\textbf{Question: Where does the square root in the conjugate-gradient iteration count come from?}

I want to solve the static coupled-perturbed Hartree--Fock (CPHF) equations for H$_2$O, with orbital energy differences from 0.7 to 25 hartree. Conjugate gradients (CG) and steepest descent both take one matrix--vector product per step. Why should the number of steps scale with the square root of the condition number for one method and with the condition number itself for the other? How is the bound proved, and how many steps does it guarantee for the polarisability?

\textbf{Answer}

After $k$ steps the CG error is the initial error multiplied by a polynomial of degree at most $k$ in the matrix, and CG finds the best such polynomial with constant term 1. Any trial polynomial therefore gives an upper bound on the error. A Chebyshev polynomial gives the bound with the square root.

\subsection*{1. Premises and notation}

Use atomic units and a closed-shell reference with real canonical orbitals, occupied $i,j$ and virtual $a,c$. The CPHF equations for a static field along $z$ are
\begin{equation}
\begin{aligned}
Ax&=b,\qquad A=D+G,\qquad b_{ia}=-\langle a|z|i\rangle,\\
D_{ia,jc}&=\Delta_{ia}\,\delta_{ij}\delta_{ac},\\
G_{ia,jc}&=4(ia|jc)-(ic|ja)-(ij|ac).
\end{aligned}
\label{eq:cphf}
\end{equation}
Here $\Delta_{ia}$ is the energy of orbital $a$ minus that of orbital $i$, and the Coulomb integrals are in chemists' notation. For $b\neq0$ the solution $x_*$ gives the polarisability component $\alpha=4\,b^Tx_*$. The permutation symmetry of the integrals makes $A$ symmetric.

The proof rests on two premises.
\begin{enumerate}
\item The real symmetric $n\times n$ matrix $A$ has all its eigenvalues in $[m,M]$, with $0<m<M$. For CPHF, positivity means that the reference is stable against real singlet orbital rotations.
\item All arithmetic, including the product of $A$ with a vector, is free of rounding and truncation.
\end{enumerate}
Set $\kappa=M/m$. This is the condition number if $m$ and $M$ are the extreme eigenvalues, and an upper bound on it otherwise. For an iterate $x_k$ define the error, the residual and the $A$-norm by
\begin{equation}
e_k=x_*-x_k,\qquad r_k=b-Ax_k=Ae_k,\qquad \|v\|_A^2=v^TAv .
\end{equation}

\subsection*{2. The CG residual is orthogonal to a Krylov space}

Starting from any $x_0$, with $p_0=r_0$, CG is the recurrence
\begin{equation}
\begin{aligned}
t_k&=\frac{r_k^Tr_k}{p_k^TAp_k}, & x_{k+1}&=x_k+t_kp_k, & r_{k+1}&=r_k-t_kAp_k,\\
\beta_k&=\frac{r_{k+1}^Tr_{k+1}}{r_k^Tr_k}, & p_{k+1}&=r_{k+1}+\beta_kp_k .
\end{aligned}
\label{eq:cg}
\end{equation}
If a residual vanishes, the solution has been reached and all later errors are taken as zero. Define the Krylov space $\mathcal K_k=\mathrm{span}\{r_0,Ar_0,\dots,A^{k-1}r_0\}$. As long as $r_0,\dots,r_k$ are nonzero, three statements hold:
\begin{enumerate}
\item[(a)] $\{r_0,\dots,r_k\}$ and $\{p_0,\dots,p_k\}$ are both bases of $\mathcal K_{k+1}$;
\item[(b)] $r_k^Tp_l=0$ for $l<k$;
\item[(c)] $p_k^TAp_l=0$ for $l<k$.
\end{enumerate}
For $k=0$, (a) follows from $p_0=r_0$, and the other two are empty. Suppose that all three hold up to $k$.

\emph{Step for (b).} The definition of $p_k$ and (b) give $r_k^Tp_k=r_k^Tr_k$. Hence
\begin{equation}
r_{k+1}^Tp_k=r_k^Tr_k-t_k\,p_k^TAp_k=0
\end{equation}
by the choice of $t_k$. For $l<k$, both terms of $r_{k+1}^Tp_l=r_k^Tp_l-t_k\,p_k^TAp_l$ vanish by (b) and (c). Thus $r_{k+1}$ is orthogonal to $\mathcal K_{k+1}$.

\emph{Step for (a).} By \eqref{eq:cg}, $r_{k+1}$ and $p_{k+1}$ lie in $\mathcal K_{k+2}$, whose dimension is at most $k+2$. A nonzero $r_{k+1}$ lies outside $\mathcal K_{k+1}$, being orthogonal to it. So does $p_{k+1}$, which differs from $r_{k+1}$ by a vector of that space. Each therefore extends its basis to one of $\mathcal K_{k+2}$.

\emph{Step for (c).} The residual update gives $Ap_l=(r_l-r_{l+1})/t_l$, where $t_l>0$. For $l<k$ this vector lies in $\mathcal K_{k+1}$, so both terms of $p_{k+1}^TAp_l=r_{k+1}^TAp_l+\beta_k\,p_k^TAp_l$ vanish. For $l=k$,
\begin{equation}
p_{k+1}^TAp_k=-\frac{r_{k+1}^Tr_{k+1}}{t_k}+\beta_k\,\frac{r_k^Tr_k}{t_k}=0
\end{equation}
by the choice of $\beta_k$. This completes the induction.

\subsection*{3. CG finds the best polynomial}

The displacement $x_k-x_0$ is a combination of $p_0,\dots,p_{k-1}$, so $e_k$ belongs to $e_0+\mathcal K_k$. Every member of that set has the form $e_k+v$ with $v\in\mathcal K_k$. Since $v^TAe_k=v^Tr_k=0$,
\begin{equation}
\|e_k+v\|_A^2=\|e_k\|_A^2+\|v\|_A^2\ge\|e_k\|_A^2 .
\end{equation}
Because $r_0=Ae_0$, the space $\mathcal K_k$ is spanned by $Ae_0,\dots,A^ke_0$. The set $e_0+\mathcal K_k$ therefore consists of the vectors $P(A)e_0$, where $P$ is a real polynomial of degree at most $k$ with $P(0)=1$. It follows that
\begin{equation}
\|e_k\|_A=\min_{\deg P\le k,\;P(0)=1}\|P(A)e_0\|_A .
\label{eq:opt}
\end{equation}
By the spectral theorem, $A$ has orthonormal eigenvectors $u_\nu$ with eigenvalues $\lambda_\nu$, numbered in ascending order. For any vector $v=\sum_\nu v_\nu u_\nu$,
\begin{equation}
\|P(A)v\|_A^2=\sum_\nu\lambda_\nu v_\nu^2\,P(\lambda_\nu)^2
\le\max_{m\le\lambda\le M}P(\lambda)^2\;\|v\|_A^2 .
\label{eq:spec}
\end{equation}
It remains to find a polynomial that equals 1 at the origin and is small on $[m,M]$.

\subsection*{4. The Chebyshev polynomial}

Define $T_0=1$, $T_1=y$ and $T_{k+1}=2yT_k-T_{k-1}$. With $y=(w+w^{-1})/2$, the expression $(w^k+w^{-k})/2$ has the same starting values and obeys the same recurrence, so
\begin{equation}
T_k\!\left(\frac{w+w^{-1}}{2}\right)=\frac{w^k+w^{-k}}{2}.
\label{eq:cheb}
\end{equation}
Taking $w$ on the unit circle gives $T_k(\cos\phi)=\cos k\phi$, and hence $|T_k|\le1$ on $[-1,1]$. Map $[m,M]$ onto that interval and normalise at the origin:
\begin{equation}
P_k(\lambda)=\frac{T_k(y(\lambda))}{T_k(y_0)},\qquad
y(\lambda)=\frac{M+m-2\lambda}{M-m},\qquad
y_0=y(0)=\frac{\kappa+1}{\kappa-1}.
\end{equation}
To evaluate the denominator, introduce
\begin{equation}
q=\frac{\sqrt\kappa-1}{\sqrt\kappa+1},\qquad
\frac{q+q^{-1}}{2}=\frac{(\sqrt\kappa-1)^2+(\sqrt\kappa+1)^2}{2(\kappa-1)}=y_0 .
\end{equation}
Equation \eqref{eq:cheb} with $w=q$ gives $T_k(y_0)=(q^k+q^{-k})/2$. Since $|P_k|\le1/T_k(y_0)$ on $[m,M]$, equations \eqref{eq:opt} and \eqref{eq:spec} yield
\begin{equation}
\boxed{\;\frac{\|e_k\|_A}{\|e_0\|_A}\le\frac{2q^k}{1+q^{2k}}\le2\left(\frac{\sqrt\kappa-1}{\sqrt\kappa+1}\right)^{k}\;}
\label{eq:bound}
\end{equation}

No admissible polynomial has a smaller maximum modulus on $[m,M]$. For $k\ge1$, $P_k$ takes the values $\pm1/T_k(y_0)$ alternately at the $k+1$ points where $y=\cos(l\pi/k)$, $l=0,\dots,k$. If $P$ had a smaller maximum modulus, $P_k-P$ would alternate in sign at those points and have $k$ zeros between them. With the further zero at the origin, this polynomial of degree at most $k$ would vanish identically, a contradiction.

The square root enters through the growth of $T_k$ outside $[-1,1]$. Writing $q=e^{-\theta}$ gives $T_k(y_0)=\cosh k\theta$, with
\begin{equation}
y_0-1=\frac{2}{\kappa-1}=2\sinh^2\frac{\theta}{2}.
\end{equation}
For large $\kappa$ the origin is mapped a distance of order $1/\kappa$ beyond the interval. That distance is quadratic in $\theta$ at leading order, so the rate $\theta$ is of order $1/\sqrt\kappa$.

\subsection*{5. Iteration counts and steepest descent}

For $s>1$, the logarithmic series gives
\begin{equation}
\ln\frac{s+1}{s-1}=\frac2s+\frac{2}{3s^3}+\frac{2}{5s^5}+\dots>\frac2s .
\label{eq:log}
\end{equation}
With $s=\sqrt\kappa$ this shows that $2q^k\le2e^{-2k/\sqrt\kappa}$. For a tolerance $0<\varepsilon<1$, CG therefore reaches $\|e_k\|_A\le\varepsilon\|e_0\|_A$ once
\begin{equation}
k\ge\tfrac12\sqrt\kappa\,\ln\frac2\varepsilon .
\label{eq:kcg}
\end{equation}

Steepest descent sets $x_{k+1}=x_k+t\,r_k$, so that $e_{k+1}=(1-tA)e_k$. It chooses $t=r_k^Tr_k/r_k^TAr_k$, which minimises
\begin{equation}
\|e_{k+1}\|_A^2=\|e_k\|_A^2-2t\,r_k^Tr_k+t^2\,r_k^TAr_k .
\end{equation}
It thus does at least as well as the fixed step $t=2/(m+M)$, for which the maximum of $|1-t\lambda|$ on $[m,M]$ is $(M-m)/(M+m)$. Applying \eqref{eq:spec} at each step gives
\begin{equation}
\|e_k\|_A\le\rho^k\|e_0\|_A,\qquad\rho=\frac{\kappa-1}{\kappa+1}.
\label{eq:sd}
\end{equation}
By \eqref{eq:log} with $s=\kappa$, the tolerance is met once
\begin{equation}
k\ge\tfrac12\,\kappa\,\ln\frac1\varepsilon .
\label{eq:ksd}
\end{equation}

The bound \eqref{eq:sd} is attained if $\lambda_1=m$, $\lambda_n=M$ and $r_0=u_1+u_n$. A residual $C(u_1\pm u_n)$ gives $t=2/(m+M)$ and turns into $\rho\,C(u_1\mp u_n)$. Since $\|e_k\|_A^2=r_k^TA^{-1}r_k$, the error norm shrinks by the factor $\rho$ at every step. This start needs at least $\ln(1/\varepsilon)/\ln(1/\rho)$ steps, and $\kappa\ln(1/\rho)\to2$ as $\kappa\to\infty$. The worst case of steepest descent is therefore linear in $\kappa$.

\subsection*{6. Consequences for CPHF}

Start CG from $x_0=0$ and set $\alpha_k=4\,b^Tx_k$. Then $x_k\in\mathcal K_k$, so $x_k^Tr_k=0$ and
\begin{equation}
b^Te_k=x_*^TAe_k=(e_k+x_k)^Tr_k=\|e_k\|_A^2 .
\end{equation}
As $\alpha=4\|e_0\|_A^2$, the relative error of the polarisability is
\begin{equation}
0\le\frac{\alpha-\alpha_k}{\alpha}=\frac{\|e_k\|_A^2}{\|e_0\|_A^2}\le4q^{2k}.
\label{eq:pol}
\end{equation}
The estimate approaches $\alpha$ from below, and the count \eqref{eq:kcg} guarantees a relative error of at most $\varepsilon^2$.

To obtain $m$ and $M$, suppose that the eigenvalues of $G$ lie in $[-\gamma_-,\gamma_+]$, with $0<\gamma_-<\Delta_{\min}$ and $\gamma_+>0$. The Rayleigh quotient of $A$ is the sum of those of $D$ and $G$, so we may take
\begin{equation}
m=\Delta_{\min}-\gamma_-,\qquad M=\Delta_{\max}+\gamma_+ .
\label{eq:plain}
\end{equation}

Preconditioning with $D$ means applying the iteration to $\tilde A\tilde x=\tilde b$, where $\tilde A=D^{-1/2}AD^{-1/2}$, $\tilde x=D^{1/2}x$ and $\tilde b=D^{-1/2}b$. This leaves both the error norm and $b^Tx$ unchanged, so \eqref{eq:bound} and \eqref{eq:pol} carry over with the spectrum of $\tilde A$. The Rayleigh quotient of $\tilde A$ at $D^{1/2}v$ is $1+v^TGv/v^TDv$. Because $v^TDv\ge\Delta_{\min}v^Tv$, its eigenvalues lie between
\begin{equation}
\tilde m=1-\frac{\gamma_-}{\Delta_{\min}}\qquad\text{and}\qquad
\tilde M=1+\frac{\gamma_+}{\Delta_{\min}} .
\label{eq:prec}
\end{equation}

\subsection*{7. Numbers for the water problem}

Take your values $\Delta_{\min}=0.7$ and $\Delta_{\max}=25$ hartree. For the coupling, adopt a model with the assumed limits $\gamma_-=0.2$ and $\gamma_+=0.5$ hartree; the results below belong to this model. Ask for $\varepsilon=0.0001$. The intervals follow from \eqref{eq:plain} and \eqref{eq:prec}, and the step counts are \eqref{eq:kcg} and \eqref{eq:ksd} rounded up.

\begin{center}
\begin{tabular}{lcc}
\hline
 & No preconditioner & Preconditioned with $D$\\
\hline
Lower spectral limit & 0.500 hartree & 0.714\\
Upper spectral limit & 25.5 hartree & 1.71\\
$\kappa$ & 51 & 2.40\\
CG factor $q$ & 0.754 & 0.215\\
Steepest-descent factor $\rho$ & 0.962 & 0.412\\
Sufficient CG steps & 36 & 8\\
Sufficient steepest-descent steps & 235 & 12\\
\hline
\end{tabular}
\end{center}

Without preconditioning, 36 CG steps bring the relative error norm down to at most $2q^k=0.783\,\varepsilon$. After the same number of steps, steepest descent in its worst case retains the fraction $\rho^k=0.244$ of the initial error norm. With preconditioning, 8 CG steps suffice to give $\alpha$ to a relative error of at most $\varepsilon^2$. Since \eqref{eq:prec} contains neither $\Delta_{\max}$ nor $n$, that count also holds for a larger virtual space, provided $\Delta_{\min}$ and the limits $\gamma_\pm$ stay the same.

The gap between the two methods widens steadily with $\kappa$: on logarithmic axes the sufficient step count rises with slope $1/2$ for CG and with slope 1 for steepest descent. The plot shows \eqref{eq:kcg} and \eqref{eq:ksd} before rounding, at fixed $\varepsilon=0.0001$, together with the smaller counts that solve $2q^k=\varepsilon$ and $\rho^k=\varepsilon$, which merge with them at large $\kappa$. The vertical lines mark the water model, where preconditioning lowers $\kappa$ from 51 to 2.40 and leaves only a small gap between the methods.

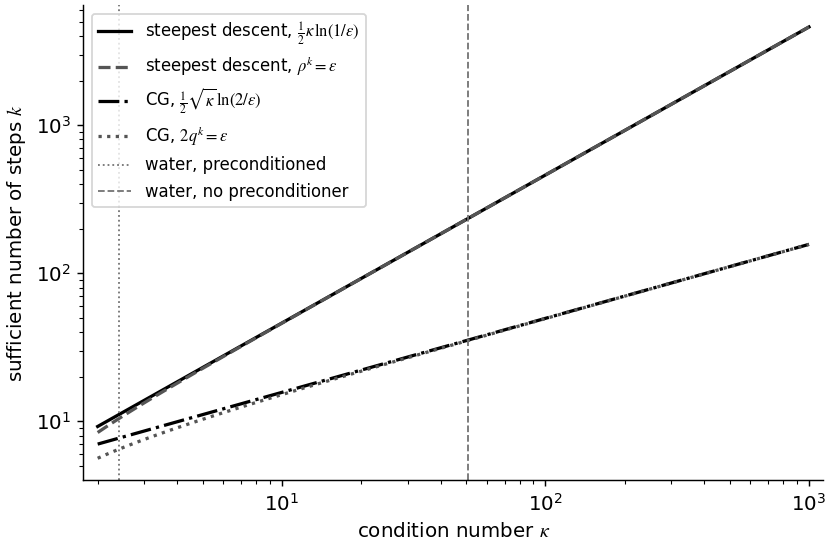

